# Thermoelastic damping of a thin beam and of a stressed string

**Lecturer:** A bent beam is compressed on one side and stretched on the other. For a positive expansion coefficient the compressed side warms and the stretched side cools. Heat then flows across the thickness, and this irreversible flow damps the vibration. We want the inverse quality factor $1/Q$, first for a beam without tension and then for a string under tension.

**Student:** Before any algebra, what exactly is assumed?

**Lecturer:** These are the premises.

1. The beam has length $L$ along $z$, width $b$ and thickness $h$ along $y$, with $-h/2<y<h/2$. It is uniform, its cross-sections stay plane and normal to the axis, and rotary inertia is left out.
2. The deflection $w(z,t)$ along $y$ is small, so we keep terms linear in $w$. The oscillating axial strain is $\varepsilon=-y\,w''$, where primes on $w$ mean $\partial/\partial z$.
3. The oscillating stress is axial. The material is linear, with isothermal Young's modulus $E$, linear expansion coefficient $\alpha$ and thermal conductivity $\kappa$. $C$ is the heat capacity per volume at fixed axial strain and zero transverse stress.
4. Heat obeys Fourier's law and flows along $y$ only. The faces $y=\pm h/2$ are insulated.
5. The quantity $\Delta=E\alpha^2T_0/C$ is small, and $1/Q$ is wanted to first order in it. $T_0$ is the equilibrium temperature.

Oscillating quantities vary as $e^{i\omega t}$. A decaying vibration then has $\operatorname{Im}\omega>0$, its energy falls as $e^{-2\operatorname{Im}\omega\,t}$, and we define $1/Q=2\operatorname{Im}\omega/\operatorname{Re}\omega$.

## The temperature field

**Student:** Where does the heating term come from? I don't want it put in by hand.

**Lecturer:** From a free energy. With $\theta=T-T_0$, the oscillating part per volume is

$$f=\tfrac12E\varepsilon^2-E\alpha\,\varepsilon\theta-\frac{C\theta^2}{2T_0}.$$

Its derivatives give stress and entropy:

$$\sigma=\frac{\partial f}{\partial\varepsilon}=E(\varepsilon-\alpha\theta),\qquad s=-\frac{\partial f}{\partial\theta}=E\alpha\,\varepsilon+\frac{C\theta}{T_0}.$$

So the expansion term in the stress fixes the strain term in the entropy. The linearised heat balance $T_0\,\partial s/\partial t=\kappa\,\partial^2\theta/\partial y^2$ becomes

$$C\frac{\partial\theta}{\partial t}=\kappa\frac{\partial^2\theta}{\partial y^2}-E\alpha T_0\frac{\partial\varepsilon}{\partial t}.$$

Insert $\varepsilon=-yw''$ and the time factor, and define $a=\kappa/C$ and $q^2=i\omega/a$:

$$\frac{\partial^2\theta}{\partial y^2}=q^2\left(\theta-\frac{E\alpha T_0}{C}\,y\,w''\right).$$

A particular solution is $\theta=(E\alpha T_0/C)\,y\,w''$. The source is odd in $y$, so we add a multiple of $\sinh qy$ and choose it to make $\partial\theta/\partial y$ vanish at $y=\pm h/2$:

$$\theta=\frac{E\alpha T_0}{C}\,w''\left[y-\frac{\sinh qy}{q\cosh(qh/2)}\right].$$

**Student:** Could another solution satisfy the same conditions?

**Lecturer:** The difference of two solutions would obey $\theta_{yy}=q^2\theta$ with zero slope at both faces. That requires $q^2=-(n\pi/h)^2$ with integer $n$. For real $\omega>0$ our $q^2$ is imaginary and nonzero, so the solution is unique.

## The complex modulus

**Lecturer:** The bending moment is

$$M=-b\int_{-h/2}^{h/2}y\,\sigma\,dy=bE\int_{-h/2}^{h/2}y\,(y\,w''+\alpha\theta)\,dy.$$

With $I=bh^3/12$ and the solution for $\theta$, this reads $M=E_\omega I\,w''$, where

$$\frac{E_\omega}{E}=1+\Delta(1-G),\qquad G=\frac{12}{h^3}\int_{-h/2}^{h/2}\frac{y\sinh qy}{q\cosh(qh/2)}\,dy.$$

Integration by parts gives

$$\int_{-h/2}^{h/2}y\sinh qy\,dy=\frac{h}{q}\cosh\frac{qh}{2}-\frac{2}{q^2}\sinh\frac{qh}{2},$$

and therefore

$$G=\frac{12}{(qh)^2}-\frac{24}{(qh)^3}\tanh\frac{qh}{2}.$$

**Student:** And now the imaginary part. I lose signs there.

**Lecturer:** Take the root $q=(1+i)\sqrt{\omega/(2a)}$ and define

$$x=h\sqrt{\frac{\omega}{2a}},\qquad qh=(1+i)x.$$

Then $(qh)^2=2ix^2$ and $(qh)^3=(-2+2i)x^3$. Since $1/(-2+2i)=-(1+i)/4$,

$$G=-\frac{6i}{x^2}+\frac{6(1+i)}{x^3}\tanh\frac{(1+i)x}{2}.$$

The half-angle formula for a complex argument is

$$\tanh\frac{(1+i)x}{2}=\frac{\sinh x+i\sin x}{\cosh x+\cos x}.$$

The imaginary part of $(1+i)(\sinh x+i\sin x)$ is $\sinh x+\sin x$. Hence $\operatorname{Im}E_\omega/E=-\Delta\operatorname{Im}G=\Delta\,F(x)$ with

$$F(x)=\frac{6}{x^2}-\frac{6}{x^3}\,\frac{\sinh x+\sin x}{\cosh x+\cos x}.$$

## From modulus to quality factor

**Student:** An imaginary modulus is not yet a damping rate.

**Lecturer:** Without tension, the momentum balance is $\rho bh\,\partial^2w/\partial t^2=-M''$, with density $\rho$. It gives

$$E_\omega I\,w''''=\rho bh\,\omega^2w.$$

By premise 4, $E_\omega$ does not depend on $z$. For clamped ends the mode shapes are therefore those of the undamped beam, and $\omega^2=\omega_0^2E_\omega/E$. To first order in $\Delta$ we may evaluate $E_\omega$ at the undamped frequency $\omega_0$, and $2\operatorname{Im}\omega/\operatorname{Re}\omega=\operatorname{Im}(\omega^2)/\omega_0^2$. This is the Lifshitz–Roukes result:

$$\boxed{\frac1Q=\Delta\left[\frac{6}{x^2}-\frac{6}{x^3}\,\frac{\sinh x+\sin x}{\cosh x+\cos x}\right],\qquad x=h\sqrt{\frac{\omega_0}{2a}}}$$

**Student:** Can you show me that this much energy really ends up as heat flow?

**Lecturer:** Heat conduction produces entropy at the rate $\kappa(\partial\theta/\partial y)^2/T_0^2$ per volume. By the Gouy–Stodola theorem the lost power is $T_0$ times that. For steady oscillation with curvature amplitude $w''$, the energy lost per cycle and length is

$$W=\frac{2\pi}{\omega}\,\frac{\kappa b}{2T_0}\int_{-h/2}^{h/2}\left|\frac{\partial\theta}{\partial y}\right|^2dy.$$

The stored energy per length is $U=EI|w''|^2/2$ to leading order in $\Delta$. With $\eta=y/h$ and the solution for $\theta$,

$$\frac{W}{2\pi U}=\Delta\,\frac{6}{x^2}\int_{-1/2}^{1/2}\left|1-\frac{\cosh[(1+i)x\eta]}{\cosh[(1+i)x/2]}\right|^2d\eta.$$

At $x=1.7$ numerical integration gives $0.43060\,\Delta$, and the closed formula gives $0.43060\,\Delta$. The two routes agree.

## Limits and peak

**Student:** What happens for slow and fast vibration?

**Lecturer:** Put $F$ over a common denominator:

$$F=\frac{6x(\cosh x+\cos x)-6(\sinh x+\sin x)}{x^3(\cosh x+\cos x)}.$$

For small $x$ the numerator begins with $\tfrac25x^5$ and the denominator with $2x^3$, so $F\to x^2/5$. For large $x$ the hyperbolic functions dominate and their ratio tends to 1. Then $F\to6/x^2$, because the second term carries one more power of $1/x$.

**Student:** So there is a maximum in between. Why just one?

**Lecturer:** Use the expansion over odd positive $n$,

$$\tanh r=\sum_{n\ \mathrm{odd}}\frac{8r}{n^2\pi^2+4r^2},\qquad\sum_{n\ \mathrm{odd}}\frac{8}{n^2\pi^2}=1.$$

With $r=qh/2$ we have $G=3(1-\tanh r/r)/r^2$. Inserting both sums gives

$$G=\sum_{n\ \mathrm{odd}}\frac{96}{n^4\pi^4}\,\frac{1}{1+iu/n^2},\qquad u=\frac{2x^2}{\pi^2},$$

and so

$$F=\sum_{n\ \mathrm{odd}}\frac{96}{n^4\pi^4}\,\frac{u/n^2}{1+u^2/n^4}.$$

The slope is

$$\frac{dF}{du}=\frac{96}{\pi^4}\sum_{n\ \mathrm{odd}}\frac{1}{n^6}\,R\!\left(\frac{u^2}{n^4}\right),\qquad R(s)=\frac{1-s}{(1+s)^2}.$$

Since $R'(s)=(s-3)/(1+s)^3$, every term of the slope falls with $u$ as long as $u<\sqrt3$. The slope can vanish at most once there, and such a point is a maximum. Solving $F'(x)=0$ gives

$$x_m=2.225,\qquad F(x_m)=0.494.$$

This point has $u<\sqrt3$.

**Student:** And beyond $\sqrt3$? Another peak might be higher.

**Lecturer:** There the $n=1$ fraction is at most $\sqrt3/4$, and every other fraction is at most $1/2$. The weights $96/(n^4\pi^4)$ add up to 1, so

$$F\le\frac{96}{\pi^4}\frac{\sqrt3}{4}+\frac12\left(1-\frac{96}{\pi^4}\right)=0.434.$$

That is below $F(x_m)$. At fixed $\Delta$ the largest damping of the untensioned beam is therefore $0.494\,\Delta$.

Taking $F$ to its limits gave $x^2/5$ for small $x$ and $6/x^2$ for large $x$; the plot compares the smaller of these two with the full $F(x)$, which depends on no other parameter. The full curve follows the limits on both sides and rounds off the corner where they meet, with its single maximum at $x_m=2.225$.

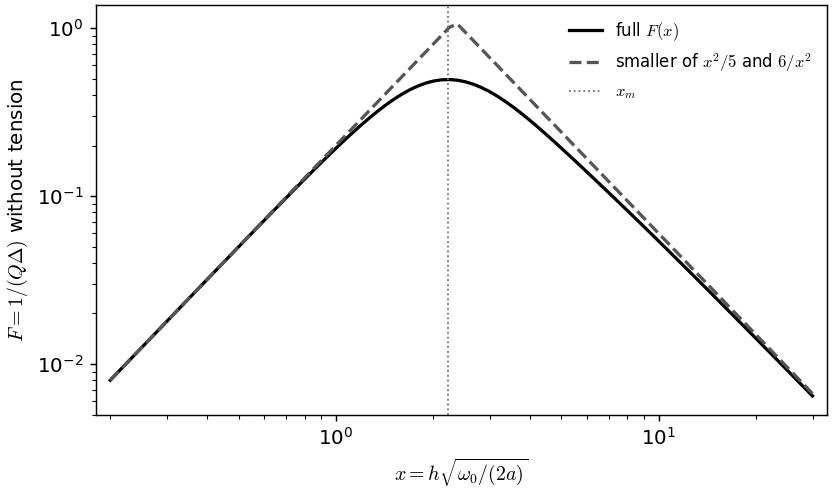

## Adding tension

**Student:** A string is held by tension. Why should a bending formula apply to it?

**Lecturer:** Because it still bends. Let a static tensile stress $\sigma_0$ supply the force $N=\sigma_0bh$, and assume that it leaves the material constants unchanged. The axial strain from lengthening is of order $w'^2$, so it drops out of the linear heat source. The field $\theta$ is odd in $y$, so it adds no net axial force. Thus $N$ stays real, and

$$E_\omega I\,w''''-N\,w''=\rho bh\,\omega^2w,$$

with $w=w'=0$ at both clamped ends. Let $w_0$ and $\omega_0$ solve the same problem with $E_\omega$ replaced by $E$. Multiply the damped equation by $w_0$ and the undamped one by $w$, integrate by parts and subtract. The boundary terms vanish and the tension terms cancel:

$$(E_\omega-E)\,I\int w_0''w''\,dz=\rho bh\,(\omega^2-\omega_0^2)\int w_0w\,dz.$$

To first order in $\Delta$, for a nondegenerate mode, replace $w$ by $w_0$. The undamped equation, multiplied by $w_0$ and integrated, also gives

$$\rho bh\,\omega_0^2\int w_0^2\,dz=EI\int w_0''^2\,dz+N\int w_0'^2\,dz.$$

Dividing the two relations and taking the imaginary part yields

$$\frac1Q=\beta\,\Delta\,F(x),\qquad\beta=\frac{EI\int w_0''^2\,dz}{EI\int w_0''^2\,dz+N\int w_0'^2\,dz}.$$

The factor $\beta$ is the bending share of the elastic energy. For $N>0$ it is below 1, which is dissipation dilution. The frequency in $x$ is now that of the tensioned string.

**Student:** How do I get $\beta$ for clamped ends?

**Lecturer:** Measure $z$ from the middle and set $\zeta=2z/L$. For the lowest even mode try

$$w_0\propto\cos p\zeta-\cos p\,\frac{\cosh P\zeta}{\cosh P},\qquad P^2=p^2+\Gamma,\qquad\Gamma=\frac{NL^2}{4EI}=\frac{3\sigma_0L^2}{Eh^2}.$$

It vanishes at $\zeta=\pm1$ and solves the undamped equation if

$$\omega_0=\frac{4pP\,h}{L^2}\sqrt{\frac{E}{12\rho}}.$$

Zero slope at the clamps requires

$$p\sin p+P\tanh P\,\cos p=0,\qquad\frac{\pi}{2}<p<\pi.$$

With derivatives taken along $\zeta$,

$$\beta=\frac{\int_0^1(\partial_\zeta^2w_0)^2\,d\zeta}{\int_0^1(\partial_\zeta^2w_0)^2\,d\zeta+\Gamma\int_0^1(\partial_\zeta w_0)^2\,d\zeta}.$$

## A stressed silicon nitride string

**Student:** Numbers, please.

**Lecturer:** Take a model SiN string. All its parameters are assumed:

| Quantity | Assumed value |
|---|---|
| thickness $h$ | 200 nm |
| length $L$ | 0.2 mm |
| tensile stress $\sigma_0$ | 1 GPa |
| temperature $T_0$ | 300 K |
| Young's modulus $E$ | 250 GPa |
| expansion coefficient $\alpha$ | 2 × 10⁻⁶ K$^{-1}$ |
| heat capacity $C$ | 2 J cm$^{-3}$ K$^{-1}$ |
| conductivity $\kappa$ | 3 W m$^{-1}$ K$^{-1}$ |
| density $\rho$ | 3000 kg m$^{-3}$ |

The steps are:

- Relaxation strength: $\Delta=1.50 \times 10^{-4}$.
- Tension parameter: $\Gamma=1.20 \times 10^{4}$. The clamp condition then gives $p=1.585$ and $P=109.6$.
- Frequency: $\omega_0/2\pi=1.46$ MHz.
- Thermal variable: $a=1.50$ mm²/s and $x=0.349$, so $F(x)=0.0244$.
- Bending share: $\beta=0.00942$.

The result is

$$\frac1Q=\beta\,\Delta\,F(x)=3.45 × 10⁻⁸,\qquad Q=2.90 × 10⁷.$$

This is the thermoelastic $Q$ of the model, with no other loss included.

**Student:** Then tension has improved $Q$ by $1/\beta=106$.

**Lecturer:** At equal frequency, yes. But releasing the tension also lowers the frequency. With $\Gamma=0$ we have $P=p$, and the clamp condition gives $p=2.365$. The same beam then vibrates at 0.0469 MHz and has $Q=8.48 \times 10^{6}$. Tension therefore raises $Q$ by a factor of 3.42, which is less than $1/\beta$.

**Student:** Where did the rest go?

**Lecturer:** Into $F$. Both values of $x$ lie below the peak, where $F$ agrees with $x^2/5$ to within one per cent here. Since $x^2$ is proportional to $\omega_0$, the higher frequency increases $F$ in nearly the same proportion. The gain is thus close to $1/\beta$ divided by the frequency ratio, 31.1.